\section{Limits and scaling of wall eddy-current damping and excess loss}

\subsection{Conventions and dimensional analysis}

A sheet of thickness $d$, width $w\gg d$, cross-section $S=wd$ and conductivity $\sigma$ carries domains polarised along $\pm z$. The thickness coordinate is $y$, with $|y|\le d/2$. Rigid planar $180^\circ$ walls stand normal to $x$, at equal spacing $L$. The polarisation $J=\mu_0M$ changes by wall displacements small compared with $L$, and the flux density inside the domains is constant. A dot denotes a time derivative, $H$ is the field that balances eddy-current drag, and SI units are used. Rates are taken positive.

For an isolated wall sweeping flux at the rate $\dot\Phi$, the variables are $H$ (A/m), $\sigma$ (A/(V\,m)), $\dot\Phi$ (V) and $d$ (m). They form one dimensionless group, $H/(\sigma\dot\Phi)$, so that
\begin{equation}
H=\sigma G\dot\Phi ,
\label{eq:wall}
\end{equation}
with $G$ a pure number. A finite spacing adds the group $\lambda=L/d$, and $G$ becomes a function $G(\lambda)$.

\subsection{Wall spacing: dense and sparse walls}

Each wall sweeps $\dot\Phi=Ld\dot J$. Faraday's law and Ohm's law give the local drag field $\eta(x,y)$, the negative of the eddy-current field:
\begin{equation}
\nabla^2\eta=-\sigma\dot J L\sum_m\delta(x-mL),\qquad \eta(x,\pm d/2)=0 .
\end{equation}
Expansion in $\cos(n\pi y/d)$ with odd $n$, the jump condition at each wall and an average over the wall height give
\begin{equation}
G(\lambda)=\frac{4}{\pi^3}\sum_{n\ \mathrm{odd}}\frac{1}{n^3}\coth\frac{n\pi\lambda}{2},
\qquad G\equiv G(\infty)=\frac{7\zeta(3)}{2\pi^3}.
\label{eq:G}
\end{equation}
The isolated-wall value is $G=$ 0.1357.

A spatially uniform $\dot J$ requires the classical mean field $H_{\rm cl}=\sigma d^2\dot J/12$. Since the power per volume is $H\dot J$, the loss ratio at equal $\dot J$ is $R=12\lambda G(\lambda)$. For $\lambda\gg1$, expansion of the hyperbolic cotangent gives
\begin{equation}
R=12G\lambda+\frac{96}{\pi^3}\lambda e^{-\pi\lambda}+O(\lambda e^{-2\pi\lambda}),
\label{eq:sparse}
\end{equation}
where $12G=$ 1.63.

For $\lambda\ll1$ the source is expanded along $x$ instead. A harmonic of wavenumber $k=2\pi m/L$ contributes a height average proportional to $k^{-2}[1-\tanh(kd/2)/(kd/2)]$. Summation gives
\begin{equation}
R=1+\lambda^2-\frac{6\lambda^3}{\pi^3}\sum_{m=1}^{\infty}\frac{\tanh(\pi m/\lambda)}{m^3}
=1+\lambda^2-\frac{6\zeta(3)}{\pi^3}\lambda^3+O(\lambda^3e^{-2\pi/\lambda}).
\label{eq:dense}
\end{equation}
Dense walls thus recover the classical loss, with a quadratic leading correction. The leading terms of \eqref{eq:sparse} and \eqref{eq:dense} meet at $\lambda=1/(12G)=$ 0.614.

\subsection{Flux rate: fixed and field-activated objects}

The statistical model takes two further premises. The excess field $H_{\rm exc}$ adds to $H_{\rm cl}$, and $n$ active objects, treated as a continuous number, share the flux rate $S\dot J$ equally:
\begin{equation}
H_{\rm exc}=\frac{\sigma GS\dot J}{n},\qquad n=n_0+\frac{H_{\rm exc}}{V_0}.
\end{equation}
Here $V_0$ is a field. With the dimensionless rate $u=\sigma GS\dot J/(n_0^2V_0)$, the positive root is
\begin{equation}
\frac{H_{\rm exc}}{n_0V_0}=\frac{\sqrt{1+4u}-1}{2}
=\begin{cases}u-u^2+O(u^3),&u\ll1,\\[2pt] \sqrt u-\tfrac12+O(u^{-1/2}),&u\gg1.\end{cases}
\label{eq:h}
\end{equation}

For $J=J_p\sin\omega t$ with $\omega=2\pi f$, let $U=\sigma GS\omega J_p/(n_0^2V_0)$ be the peak value of $u$. The period average of $H_{\rm exc}\dot J$, using its magnitude over both half-cycles, is
\begin{equation}
\frac{P_{\rm exc}}{n_0V_0\omega J_p}
=\begin{cases}\dfrac U2-\dfrac{4U^2}{3\pi}+O(U^3),&U\ll1,\\[6pt]
\kappa\sqrt U-\dfrac1\pi+O(U^{-1/2}),&U\gg1,\end{cases}
\qquad \kappa=\frac{\Gamma(5/4)}{\sqrt\pi\,\Gamma(7/4)} .
\label{eq:avg}
\end{equation}
The constant $\kappa=$ 0.556 is the mean of $|\cos\omega t|^{3/2}$. The leading terms meet at $U=4\kappa^2=$ 1.24. For $n_0\to0$ the second line becomes
\begin{equation}
P_{\rm exc}=C\sqrt{\sigma GSV_0}\,(J_pf)^{3/2},\qquad C=(2\pi)^{3/2}\kappa,
\label{eq:bertotti}
\end{equation}
with $C=$ 8.76. For large $n_0$ the first line gives $P_{\rm exc}=\sigma GS(\omega J_p)^2/(2n_0)$, which is independent of $V_0$.

\subsection{Crossovers in frequency}

The classical loss for sinusoidal flux is $P_{\rm cl}=\sigma d^2(\omega J_p)^2/24$. Equating the leading terms of \eqref{eq:avg} gives the activation frequency $f_n$, and equating \eqref{eq:bertotti} with $P_{\rm cl}$ gives the classical frequency $f_c$:
\begin{equation}
f_n=\frac{4\kappa^2n_0^2V_0}{2\pi\sigma GSJ_p},\qquad
f_c=\frac{576\kappa^2GSV_0}{2\pi\sigma d^4J_p},\qquad
\frac{f_n}{f_c}=\left(\frac{n_0d^2}{12GS}\right)^2 .
\label{eq:freq}
\end{equation}
A three-halves-power window requires $f_n\ll f_c$, hence $n_0\ll12GS/d^2$. This condition contains neither $\sigma$ nor $V_0$. Below the window and above it, the dynamic loss $P_{\rm cl}+P_{\rm exc}$ varies as $f^2$. For $n_0=0$ the approach to the upper limit follows from
\begin{equation}
P_{\rm cl}+P_{\rm exc}=P_{\rm exc}\left(1+\sqrt{f/f_c}\right)=P_{\rm cl}\left(1+\sqrt{f_c/f}\right).
\end{equation}

The upper crossover also tests the premise of additive fields. If every object is one wall, the mean spacing at peak flux rate is $\lambda=S/(nd^2)$. At $f_c$ with $n_0=0$ this becomes $\lambda=1/(24\kappa G)=$ 0.552, whatever the values of $\sigma$, $S$ and $V_0$. The additive model then has $H_{\rm exc}/H_{\rm cl}=1/(2\kappa)=$ 0.899, while the equally spaced walls of \eqref{eq:dense} give $R-1=$ 0.265. At this crossover, additivity is therefore a separate premise that a regular array of rigid walls does not satisfy.

\subsection{Numbers for a model nanocrystalline core}

A wound FeCuNbSiB core is represented by a model with mutually insulated tape layers, and $S$, $V_0$ and $n_0$ refer to one layer. The assumed parameters are $d=$ 20~$\mu$m, $w=$ 10~mm, resistivity $\rho=1/\sigma=$ 1.25~$\mu\Omega$\,m, $V_0=$ 0.01~A/m and $n_0=$ 20. The drive is sinusoidal, with $J_p=$ 0.5~T and $f=$ 10~kHz. The results belong to this model.

The peak activation parameter is $U=$ 171, on the large-$U$ side. Equation \eqref{eq:bertotti} gives $P_{\rm exc}=$ 45.7~kW/m$^3$, against $P_{\rm cl}=$ 13.2~kW/m$^3$. Integration of \eqref{eq:h} over the cycle with the assumed $n_0$ gives $P_{\rm exc}=$ 43.7~kW/m$^3$, lower than the $n_0=0$ value by 4.3\%. The leading correction in \eqref{eq:avg} predicts 4.4\%.

The window extends from $f_n=$ 72.6~Hz to $f_c=$ 120~kHz, and the chosen frequency lies inside it. At this frequency and for $n_0=0$, the peak excess field is 2.61~A/m, and the peak flux rate is shared among 261 objects per layer. If these are single walls, their mean spacing is 1.91 thicknesses.

The loss ratio $P_{\rm exc}/P_{\rm cl}$ from the full cycle average with $n_0=$ 20 is compared with its $n_0=0$ form as a function of frequency, with $J_p=$ 0.5~T and the tape parameters $d$, $w$, $\rho$ and $V_0$ held at their values above. Well below $f_n$ the full ratio levels off at $12GS/(n_0d^2)=$ 40.7, while the $n_0=0$ form keeps rising towards low frequency. Well above $f_n$ the two curves merge and fall as $f^{-1/2}$, passing through a ratio of one near $f_c$.

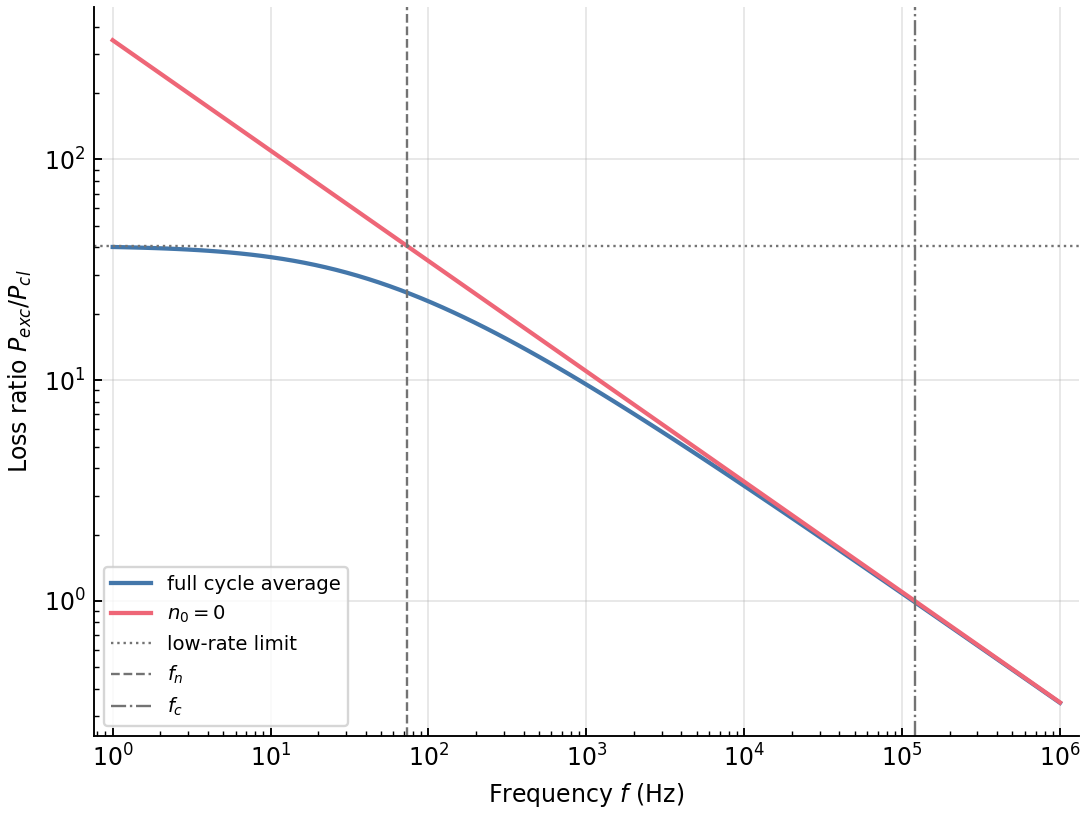

With $r=P_{\rm exc}/P_{\rm cl}=$ 3.47 for $n_0=0$, the substitution $S=wd$ gives $r\propto(wV_0)^{1/2}\sigma^{-1/2}d^{-3/2}(J_pf)^{-1/2}$. Changing one parameter while holding the others fixed gives these crossings at $r=1$:

\begin{center}
\begin{tabular}{llll}
Parameter & $P_{\rm exc}$ scales as & $P_{\rm cl}$ scales as & Value at $r=1$\\
\hline
$f$ & $f^{3/2}$ & $f^2$ & 120 kHz\\
$\rho$ & $\rho^{-1/2}$ & $\rho^{-1}$ & 0.104 $\mu\Omega$\,m\\
$d$ & $d^{1/2}$ & $d^2$ & 45.8 $\mu$m\\
$w$ & $w^{1/2}$ & $w^0$ & 0.831 mm\\
$V_0$ & $V_0^{1/2}$ & $V_0^0$ & 0.831 mA/m\\
\end{tabular}
\end{center}

Excess loss exceeds classical loss below the tabulated $f$ and $d$, and above the tabulated $\rho$, $w$ and $V_0$. Thinning the tape at fixed $w$ and $V_0$ lowers $P_{\rm cl}$ by a larger factor than $P_{\rm exc}$, and so raises the excess share of the dynamic loss.